## Marginal wavelength of cellular breakdown in a regrowing melt

### Problem

After a laser pulse, a planar front regrows at $V=$ 0.1 m/s into a model silicon melt with 1 atomic percent Ga. The temperature rises into the melt with gradient $G=$ 10 K/µm, equal in both phases. The property values below are assumed, so the results belong to the model.

| Assumed quantity | Value |
|---|---|
| Partition coefficient $k$ (solid/liquid) | 0.1 |
| Liquid diffusivity $D$ | 2 × 10⁻⁸ m²/s |
| Liquidus slope magnitude $\lvert m\rvert$, per unit atomic fraction | 400 K |
| Interface energy $\gamma$ | 0.35 J/m² |
| Melting temperature $T_m$ | 1700 K |
| Latent heat per volume $L_v$ | 4 × 10⁹ J/m³ |

Find the short wavelength at which a ripple on the front neither grows nor decays, and determine which neighboring waves grow.

### Premises

The melt is at rest, both phases have equal density, and diffusion in the solid is omitted. The values of $k$ and $m=-|m|$ are constant, $\gamma$ is isotropic, and kinetic undercooling is omitted. The temperature field is fixed in the frame of the planar front, with latent heat omitted from the heat balance.

### Solution

**1. Planar front.** Let $z$ point into the melt, with the front at $z=0$. The concentration $C$ is an atomic fraction. It tends to $C_0$ far away and equals $C_0/k$ at the front. The steady equation $DC''+VC'=0$ then gives

$$\bar C(z)=C_0+\frac{C_0(1-k)}{k}e^{-Vz/D}.$$

The concentration gradient at the front is $-G_c$, where

$$G_c=\frac{VC_0(1-k)}{kD}.$$

**2. Ripple.** Displace the front to $z=\zeta=\varepsilon e^{\sigma t}\cos qx$, with small $\varepsilon$ and wavelength $\lambda=2\pi/q$. Write the melt concentration as $C=\bar C+b\,\zeta e^{-pz}$. The diffusion equation in the moving frame requires

$$p=\frac{V}{2D}+\sqrt{\left(\frac{V}{2D}\right)^2+q^2+\frac{\sigma}{D}}.$$

**3. Melting condition.** A solid bulge into the melt has positive curvature, $q^2\zeta$ to first order. It lowers the melting temperature by $\Gamma q^2\zeta$, with $\Gamma=\gamma T_m/L_v$. Equating the first-order changes in temperature at the front gives

$$G=|m|(G_c-b)-\Gamma q^2,$$

$$b=G_c-\frac{G+\Gamma q^2}{|m|}.$$

**4. Solute balance.** The front rejects solute at the rate $(1-k)Cv_n$, where $v_n$ is its normal speed. Diffusion carries this solute away. To first order in $\zeta$,

$$\frac{\sigma DG_c}{V}=b\,[Dp-(1-k)V]-kVG_c.$$

**5. Short-wave limit.** Take $qD/V\gg1$, so that $1/q$ is much shorter than the diffusion length $D/V$. With $b/G_c$ and $\sigma/(Vq)$ held finite, $p/q$ tends to 1, and the leading terms give

$$\sigma=Vq\left[1-\frac{G+\Gamma q^2}{|m|G_c}\right].$$

For $|m|G_c>G$, setting $\sigma=0$ gives

$$\boxed{\lambda_0=2\pi\sqrt{\frac{\Gamma}{|m|G_c-G}}}$$

Within this short-wave range, $\lambda>\lambda_0$ makes the bracket positive, so the ripple grows. For $\lambda<\lambda_0$ the bracket is negative and the ripple decays.

**6. Numbers.** The capillary coefficient is

$\Gamma$ = (0.35 J/m²)(1700 K)/(4 × 10⁹ J/m³) = 0.149 K µm.

The solute gradient is

$G_c$ = (0.1 m/s)(1 %)(1 − 0.1)/[(0.1)(2 × 10⁻⁸ m²/s)] = 0.450 µm⁻¹.

The liquidus gradient is therefore

$|m|G_c$ = (400 K)(0.450 µm⁻¹) = 180 K/µm.

It exceeds $G$, and the difference is 170 K/µm. Hence

$\lambda_0$ = 2π [(0.149 K µm)/(170 K/µm)]$^{1/2}$ = **186 nm**.

**7. Check of the limit.** The diffusion length is $D/V=$ 200 nm, while $1/q_0=\lambda_0/(2\pi)=$ 29.6 nm. Thus $q_0D/V=$ 6.76.

Setting $\sigma=0$ in the relation of step 4, without the short-wave limit, and solving for $q$ between $q_0/2$ and $3q_0/2$ gives a neutral wavelength of 187 nm. The short-wave formula differs from it by 0.84 percent.

The short-wave formula and the full relation of step 4 nearly coincide around $\lambda_0$, where both pass from decay to growth as the wavelength increases. The plot shows their $\sigma/(Vq)$ against $\lambda$ for $V=$ 0.1 m/s, $C_0=$ 1 atomic percent and $G=$ 10 K/µm. Toward short wavelengths the curves separate, and the full relation gives the slower decay.

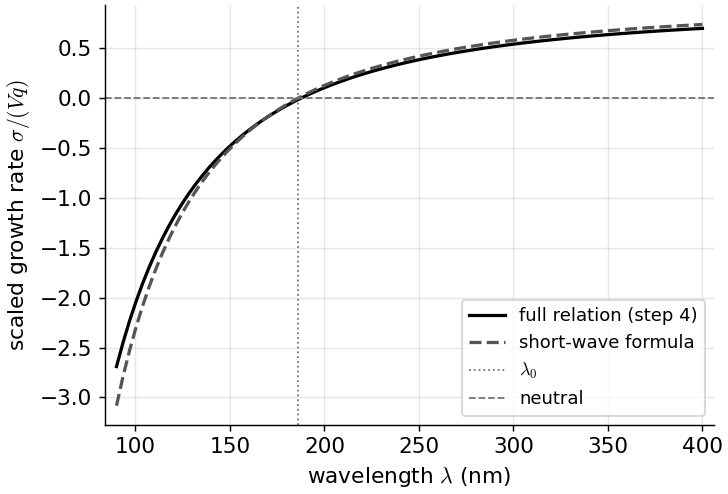

The same relation also gives the growth rates on either side:

| Wavelength | $\sigma/(Vq)$ | Ripple |
|---|---|---|
| $2\lambda_0$ | 0.669 | grows |
| $\lambda_0/2$ | −2.49 | decays |

**Answer:** in this model the short-wave formula puts the neutral wavelength at 186 nm. The ripple at twice this wavelength grows, and the ripple at half of it decays.